\textbf{Student.} Suppose I prescribe how the electron density on a lattice is to change in time. I may choose the potential on every site, as strong and as rapidly varying as I like. Why should there be a density history that I cannot produce?

\textbf{Lecturer.} Because the hopping limits the rate at which a site can fill or empty, and the potential cannot lift that limit. We first fix the premises. The lattice has finitely many sites $r$, and $N(r)$ is the set of neighbours of $r$. Being neighbours is a symmetric relation, and no site is its own neighbour. The operators $c^\dagger_{r\sigma}$ and $c_{r\sigma}$ create and annihilate an electron of spin $\sigma$ on site $r$, and $\hat n_r=\sum_\sigma c^\dagger_{r\sigma}c_{r\sigma}$. The Hamiltonian is
\begin{equation}
\hat H(t)=-T\sum_{r}\sum_{r'\in N(r)}\sum_\sigma c^\dagger_{r\sigma}c_{r'\sigma}+\sum_r v_r(t)\,\hat n_r+\hat W .
\label{eq:H}
\end{equation}
The hopping energy $T>0$ is constant in time and the same on every bond. The on-site potentials $v_r(t)$ are real and continuous in time, and otherwise arbitrary. The interaction $\hat W$ is a real function of the occupation operators $c^\dagger_{r\sigma}c_{r\sigma}$. The normalised state $\Psi(t)$ obeys $i\hbar\dot\Psi=\hat H\Psi$, where a dot is a time derivative.

Define the spin-summed one-body density matrix and the site occupations by
\begin{equation}
\rho(r,r')=\sum_\sigma\langle\Psi|c^\dagger_{r'\sigma}c_{r\sigma}|\Psi\rangle ,\qquad n_r=\rho(r,r).
\label{eq:rho}
\end{equation}
Taking the adjoint gives $\rho(r',r)=\rho(r,r')^*$. We call a history $n_r(t)$ on a finite, closed time interval $v$-representable if some initial state and some potentials $v_r(t)$ reproduce it, with $T$ and $\hat W$ held fixed. A history that fails this test therefore fails for every prescribed initial state as well.

\textbf{Student.} But the potential sits in the Hamiltonian, and the Hamiltonian generates the motion. It has to appear in $\dot n_r$.

\textbf{Lecturer.} Let us compute it. Since $\hat n_r$ has no explicit time dependence, the Schr\"odinger equation and its adjoint give
\begin{equation}
\dot n_r=\frac{i}{\hbar}\langle\Psi|[\hat H,\hat n_r]|\Psi\rangle .
\label{eq:ehrenfest}
\end{equation}
All occupation operators commute with one another. The potential term and $\hat W$ are built from them, so both drop out of the commutator. For the hopping term, the fermion anticommutation relations give
\begin{equation}
[c^\dagger_{q\sigma}c_{q'\sigma},\hat n_r]=(\delta_{q'r}-\delta_{qr})\,c^\dagger_{q\sigma}c_{q'\sigma}.
\end{equation}
Summing over the bonds leaves the hops that start or end on $r$:
\begin{equation}
[\hat H,\hat n_r]=-T\sum_{r'\in N(r)}\sum_\sigma\left(c^\dagger_{r'\sigma}c_{r\sigma}-c^\dagger_{r\sigma}c_{r'\sigma}\right).
\end{equation}
The expectation value of the spin sum is $\rho(r,r')-\rho(r,r')^*=2i\,\mathrm{Im}\,\rho(r,r')$. Inserting it in \eqref{eq:ehrenfest}, with $(i/\hbar)(-T)(2i)=2T/\hbar$, we obtain the lattice continuity equation
\begin{equation}
\dot n_r=\frac{2T}{\hbar}\sum_{r'\in N(r)}\mathrm{Im}\,\rho(r,r').
\label{eq:cont}
\end{equation}
Each term is the particle current flowing from $r'$ into $r$. The triangle inequality and $|\mathrm{Im}\,z|\le|z|$ then give, on any such lattice,
\begin{equation}
|\dot n_r|\le\frac{2T}{\hbar}\sum_{r'\in N(r)}|\rho(r,r')| .
\label{eq:boundrho}
\end{equation}

\textbf{Student.} You have hidden the potential, not removed it. The density matrix depends on the state, and the state depends on the potential at all earlier times. Why can I not make $|\rho(r,r')|$ as large as I need?

\textbf{Lecturer.} Because the occupations limit it. For each site form the pair of vectors $\Phi_r=(c_{r\uparrow}\Psi,\;c_{r\downarrow}\Psi)$, and let the inner product of two pairs be the sum of the inner products of their components. By \eqref{eq:rho}, $\langle\Phi_{r'}|\Phi_r\rangle=\rho(r,r')$ and $\langle\Phi_r|\Phi_r\rangle=n_r$. The Cauchy--Schwarz inequality therefore reads $|\rho(r,r')|\le\sqrt{n_rn_{r'}}$, and \eqref{eq:boundrho} becomes
\begin{equation}
|\dot n_r|\le\frac{2T}{\hbar}\sum_{r'\in N(r)}|\rho(r,r')|\le\frac{2T}{\hbar}\sum_{r'\in N(r)}\sqrt{n_rn_{r'}} .
\label{eq:bound}
\end{equation}
The outer members contain nothing but the prescribed history, $T$ and $\hbar$. If the history violates this inequality at one site and one instant, it is not $v$-representable. The conclusion holds for any number of electrons and any $\hat W$ of the stated form. It includes $\hat W=0$, so no Kohn--Sham system with the same hopping can produce that history either.

\textbf{Student.} Show me the smallest case. If I put an enormous bias between two sites, I expect an enormous current.

\textbf{Lecturer.} Take one electron of fixed spin, with amplitudes $\psi_r$ and no interaction. Then $n_r=|\psi_r|^2$ and $\rho(r,r')=\psi_r\psi_{r'}^*$. On two sites write $\psi_r=\sqrt{n_r}\,e^{i\varphi_r}$ and $\theta=\varphi_2-\varphi_1$. Equation \eqref{eq:cont} becomes
\begin{equation}
\dot n_1=-\dot n_2=-\frac{2T}{\hbar}\sqrt{n_1n_2}\,\sin\theta .
\end{equation}
Normalisation gives $n_1+n_2=1$, hence $4n_1n_2=1-(n_1-n_2)^2\le1$, and so
\begin{equation}
|\dot n_1|\le\frac{2T}{\hbar}\sqrt{n_1n_2}\le\frac{T}{\hbar}.
\label{eq:dimer}
\end{equation}
At given occupations, your bias can influence the current through the phase difference $\theta$ and through nothing else. However large $\theta$ becomes, its sine stays between $-1$ and $1$.

\textbf{Student.} An upper bound may be generous. Is this one ever reached?

\textbf{Lecturer.} It is reached with no bias at all. For $v_1=v_2=0$ the equations of motion are $i\hbar\dot\psi_1=-T\psi_2$ and $i\hbar\dot\psi_2=-T\psi_1$. Substitution confirms the solution
\begin{equation}
\psi_1=\cos\frac{Tt}{\hbar},\qquad \psi_2=i\sin\frac{Tt}{\hbar}.
\label{eq:free}
\end{equation}
Here $\dot n_1=-(T/\hbar)\sin(2Tt/\hbar)$ and $2\sqrt{n_1n_2}=|\sin(2Tt/\hbar)|$. The first inequality in \eqref{eq:dimer} is an equality at every instant, and the second becomes one when $n_1=n_2=1/2$.

The bound also fixes a shortest transfer time. Whatever the potentials, raising $n_2$ by $dn_2$ takes at least $\hbar\,dn_2/(2T\sqrt{n_1n_2})$. Moving the electron completely from site 1 to site 2 therefore takes a time
\begin{equation}
\tau\ge\frac{\hbar}{2T}\int_0^1\frac{dn_2}{\sqrt{n_2(1-n_2)}}=\frac{\pi\hbar}{2T},
\end{equation}
where the substitution $n_2=\sin^2\chi$ turns the integrand into $2\,d\chi$ on $0\le\chi\le\pi/2$. The solution \eqref{eq:free} attains this time. The history $n_2=\sin^2\Omega t$ with $\Omega>T/\hbar$ is normalised, non-negative and analytic in time, yet no potential produces it.

\textbf{Student.} So far you have a necessary condition. If my history is slow enough, can you actually give me the potential?

\textbf{Lecturer.} For one electron on an open chain I can. Number the sites $r=1,\dots,M$; the two-site problem is the case $M=2$. Put $\theta_r=\varphi_{r+1}-\varphi_r$, and let $J_r$ be the current from $r$ to $r+1$. Equation \eqref{eq:cont} reads
\begin{equation}
\dot n_r=J_{r-1}-J_r,\qquad J_r=\frac{2T}{\hbar}\sqrt{n_rn_{r+1}}\,\sin\theta_r ,
\label{eq:chain}
\end{equation}
with $J_0=J_M=0$. Summing from the left end, the currents cancel in pairs, so the history determines every current:
\begin{equation}
J_r=-\frac{d}{dt}\sum_{q=1}^{r}n_q .
\label{eq:J}
\end{equation}
Suppose that all occupations are positive, sum to one and are twice continuously differentiable in time. From the history alone we can then form
\begin{equation}
s_r=\frac{\hbar J_r}{2T\sqrt{n_rn_{r+1}}}.
\label{eq:s}
\end{equation}
Equation \eqref{eq:chain} demands $\sin\theta_r=s_r$, so $|s_r|\le1$ is necessary on every bond. This bond condition implies the site bound \eqref{eq:bound}, because $|\dot n_r|\le|J_{r-1}|+|J_r|$. It also limits a current that passes through a site without changing its occupation.

Now assume the strict inequality $|s_r|<1$ on all bonds at all times. Choose $\theta_r=\arcsin s_r$ and $\varphi_1=0$, which fixes all the phases and with them the initial state. Divide the Schr\"odinger equation $i\hbar\dot\psi_r=v_r\psi_r-T(\psi_{r+1}+\psi_{r-1})$ by $\psi_r$:
\begin{equation}
\frac{i\hbar\dot n_r}{2n_r}-\hbar\dot\varphi_r
=v_r-T\left[\sqrt{\frac{n_{r+1}}{n_r}}\,e^{i\theta_r}+\sqrt{\frac{n_{r-1}}{n_r}}\,e^{-i\theta_{r-1}}\right].
\end{equation}
Terms that refer to sites beyond the ends are omitted. The imaginary part, multiplied by $2n_r/\hbar$, is \eqref{eq:chain}, which our phases satisfy by construction. The real part is satisfied by choosing
\begin{equation}
v_r=-\hbar\dot\varphi_r+T\left[\sqrt{\frac{n_{r+1}}{n_r}}\cos\theta_r+\sqrt{\frac{n_{r-1}}{n_r}}\cos\theta_{r-1}\right].
\label{eq:v}
\end{equation}
This potential is real and continuous. On the open chain, therefore, a one-electron history with these properties is $v$-representable if $|s_r|<1$ throughout, and it is not if $|s_r|>1$ anywhere.

\textbf{Student.} Then let me start with an allowed history and speed it up smoothly until it crosses the limit. What goes wrong with your formula?

\textbf{Lecturer.} Subtract \eqref{eq:v} for neighbouring sites. The difference $v_{r+1}-v_r$ equals $-\hbar\dot\theta_r$ plus terms that remain bounded while the occupations stay away from zero. Differentiating $\sin\theta_r=s_r$ gives
\begin{equation}
|\dot\theta_r|=\frac{|\dot s_r|}{\sqrt{1-s_r^2}} .
\end{equation}
If $|s_r|$ reaches 1 with a nonzero slope, the required potential difference diverges at that instant. Beyond it, no real phase solves $\sin\theta_r=s_r$.

\textbf{Student.} I am still uneasy. I want to use the lattice as a numerical grid for the continuous Schr\"odinger equation. Your $T$ then depends on my choice of spacing. How can the existence of a potential depend on that choice?

\textbf{Lecturer.} Each spacing defines its own Hamiltonian, and the bound belongs to that Hamiltonian. Take a particle of mass $m$ in one dimension and grid points $x_r$ a distance $a$ apart, with the amplitude set to zero beyond the ends. The three-point difference formula replaces the kinetic energy by
\begin{equation}
-\frac{\hbar^2}{2m}\,\frac{\psi_{r+1}-2\psi_r+\psi_{r-1}}{a^2}=2T\psi_r-T(\psi_{r+1}+\psi_{r-1}),
\qquad T=\frac{\hbar^2}{2ma^2}.
\label{eq:T}
\end{equation}
The constant $2T$ is absorbed into $v_r$, and we have our open chain. In units with $\hbar=m=1$ the hopping is $T=1/(2a^2)$.

To transfer a continuum history to the grid, let $p(x,t)$ be its normalised probability density per unit length, positive and continuous. Define
\begin{equation}
P(x,t)=\int_{-\infty}^{x}p(x',t)\,dx',\qquad j(x,t)=-\frac{\partial P}{\partial t},
\end{equation}
and assume that the first two time derivatives of $P$ are continuous in $x$ and $t$. Then $j$ is the continuum current, since $\partial_tp=-\partial_xj$. Divide a fixed finite interval into cells of width $a$ centred on the grid points, extend the two end cells to infinity, and let $n_r$ be the integral of $p$ over cell $r$. The occupations sum to one. With $y_r=x_r+a/2$ the boundary between two cells, the sum in \eqref{eq:J} is $P(y_r,t)$. Hence $J_r=j(y_r,t)$, and \eqref{eq:s} becomes
\begin{equation}
s_r=\frac{ma^2}{\hbar}\,\frac{j(y_r,t)}{\sqrt{n_rn_{r+1}}}.
\label{eq:sgrid}
\end{equation}

\textbf{Student.} The hopping grows as $a$ shrinks, but the occupations shrink too. How do you know that the hopping wins?

\textbf{Lecturer.} On the fixed closed intervals of space and time, continuity gives $p\ge p_{\min}>0$ and $|j|\le j_{\max}$. Every cell therefore has $n_r\ge a\,p_{\min}$, and
\begin{equation}
|s_r|\le\frac{ma}{\hbar}\,\frac{j_{\max}}{p_{\min}} .
\end{equation}
The right side tends to zero with $a$. Each history of this class is thus $v$-representable on every sufficiently fine grid, and in this sense the bound disappears as $a\to0$. At a fixed interior point $n_r/a\to p$, so $s_r/a\to mj/(\hbar p)$. To leading order in $a$, the bond condition is a limit on the flow velocity:
\begin{equation}
\left|\frac{j}{p}\right|\le\frac{2Ta}{\hbar}=\frac{\hbar}{ma}.
\label{eq:speed}
\end{equation}

\textbf{Student.} Then give me a history that I can produce in the continuum, that fails on one grid and that works on a finer one.

\textbf{Lecturer.} Take a packet of width parameter $w$ that moves rigidly at speed $u>0$. With $\xi=(x-ut)/w$,
\begin{equation}
p=\frac{1}{2w\cosh^2\xi},\qquad P=\frac{1+\tanh\xi}{2},\qquad j=up .
\end{equation}
Insert $\psi=\sqrt p\,\exp[i(mux-mu^2t/2)/\hbar]$ into the continuous Schr\"odinger equation. The terms containing $u$ and $u^2$ as factors cancel, leaving
\begin{equation}
v(x,t)=\frac{\hbar^2}{2m}\,\frac{\partial_x^2\sqrt p}{\sqrt p}=\frac{\hbar^2}{2mw^2}\left(1-\frac{2}{\cosh^2\xi}\right).
\end{equation}
This moving well produces the history in the continuum at any speed.

On the grid put $\delta=a/w$, and evaluate $\xi$ at the boundary $y_r$ between two cells of width $a$. Differences of $P$, with $\tanh A-\tanh B=\sinh(A-B)/(\cosh A\cosh B)$, give
\begin{equation}
n_r=\frac{\sinh\delta}{2\cosh\xi\,\cosh(\xi-\delta)},\qquad
n_{r+1}=\frac{\sinh\delta}{2\cosh\xi\,\cosh(\xi+\delta)}.
\end{equation}
Because $\cosh(\xi-\delta)\cosh(\xi+\delta)=\cosh^2\xi+\sinh^2\delta$, equation \eqref{eq:sgrid} yields
\begin{equation}
s_r=\frac{mua}{\hbar}\,\frac{\delta}{\sinh\delta}\sqrt{1+\frac{\sinh^2\delta}{\cosh^2\xi}} .
\end{equation}
On the two end bonds $s_r$ is smaller than this expression, since extending a cell increases its occupation. The expression is largest at $\xi=0$, when the peak crosses the cell boundary. Let the peak cross at least one boundary between interior cells during the time interval. The largest value is then
\begin{equation}
s_{\max}=\frac{mua}{\hbar}\,\delta\coth\delta=\frac{u}{u_{\max}},\qquad
u_{\max}=\frac{\hbar}{ma}\,\frac{\tanh\delta}{\delta}.
\label{eq:smax}
\end{equation}
The history is $v$-representable on the grid for $u<u_{\max}$ and is not for $u>u_{\max}$. For $\delta\to0$ the factor $\tanh\delta/\delta$ tends to 1, which recovers \eqref{eq:speed}. Moreover, $\delta\coth\delta$ has the positive derivative $(\sinh\delta\cosh\delta-\delta)/\sinh^2\delta$. So $s_{\max}$ rises monotonically from zero without limit as $a$ grows, and it passes through 1 at a single spacing $a_c$.

\textbf{Student.} And how fine must the grid be, in numbers?

\textbf{Lecturer.} Take one electron in a one-dimensional model semiconductor channel with a parabolic band. Assume an effective mass $m$ of 0.2 times the free-electron mass and a width parameter $w$ of 5 nm. Prescribe a speed $u$ of 0.4 nm/fs. For this model, \eqref{eq:T} and \eqref{eq:smax} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$a$ (nm) & $T$ (eV) & $u_{\max}$ (nm/fs) & $s_{\max}$ & $v$-representable \\
\hline
2 & 0.0476 & 0.275 & 1.46 & no \\
1 & 0.190 & 0.571 & 0.700 & yes \\
0.5 & 0.762 & 1.15 & 0.347 & yes \\
0.25 & 3.05 & 2.31 & 0.173 & yes \\
\hline
\end{tabular}
\end{center}

On the coarsest grid, as the peak crosses a boundary, each of the two adjacent cells has the occupation $\frac12\tanh\delta$, which is 0.190. The history requires a current $u/(2w)$ of 40 ps$^{-1}$ through that bond. The bond can carry at most $(2T/\hbar)\sqrt{n_rn_{r+1}}$, which is 27.5 ps$^{-1}$, so no choice of on-site potentials produces the motion. Solving $s_{\max}=1$ gives a critical spacing $a_c$ of 1.41 nm. On every finer grid the same moving packet is $v$-representable, and \eqref{eq:v} supplies its potential.

The condition $s_{\max}=1$ is met where the limiting speed $u_{\max}$ of \eqref{eq:smax}, plotted against $a$ for $w=5$ nm and $m$ equal to 0.2 times the free-electron mass, crosses the prescribed speed of 0.4 nm/fs. Speeds below the curve are $v$-representable and speeds above it are not, so of the four grids in the table only the coarsest fails. The leading-order limit $\hbar/(ma)$ of \eqref{eq:speed} follows the curve closely for $a\ll w$, but overestimates the allowed speed once the spacing becomes comparable to the width of the packet.

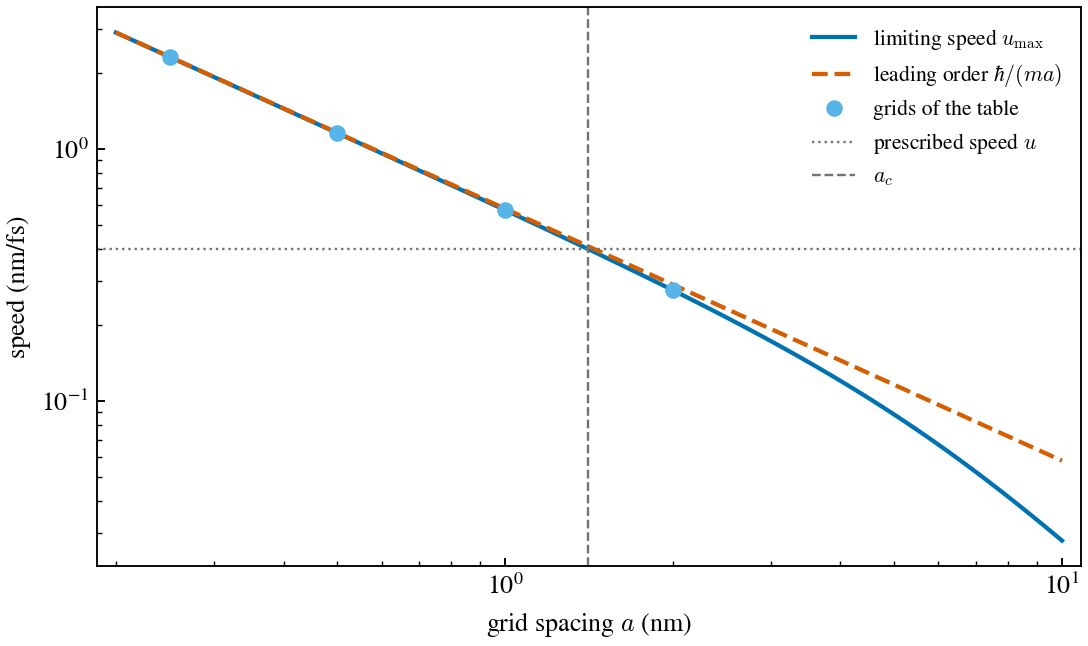

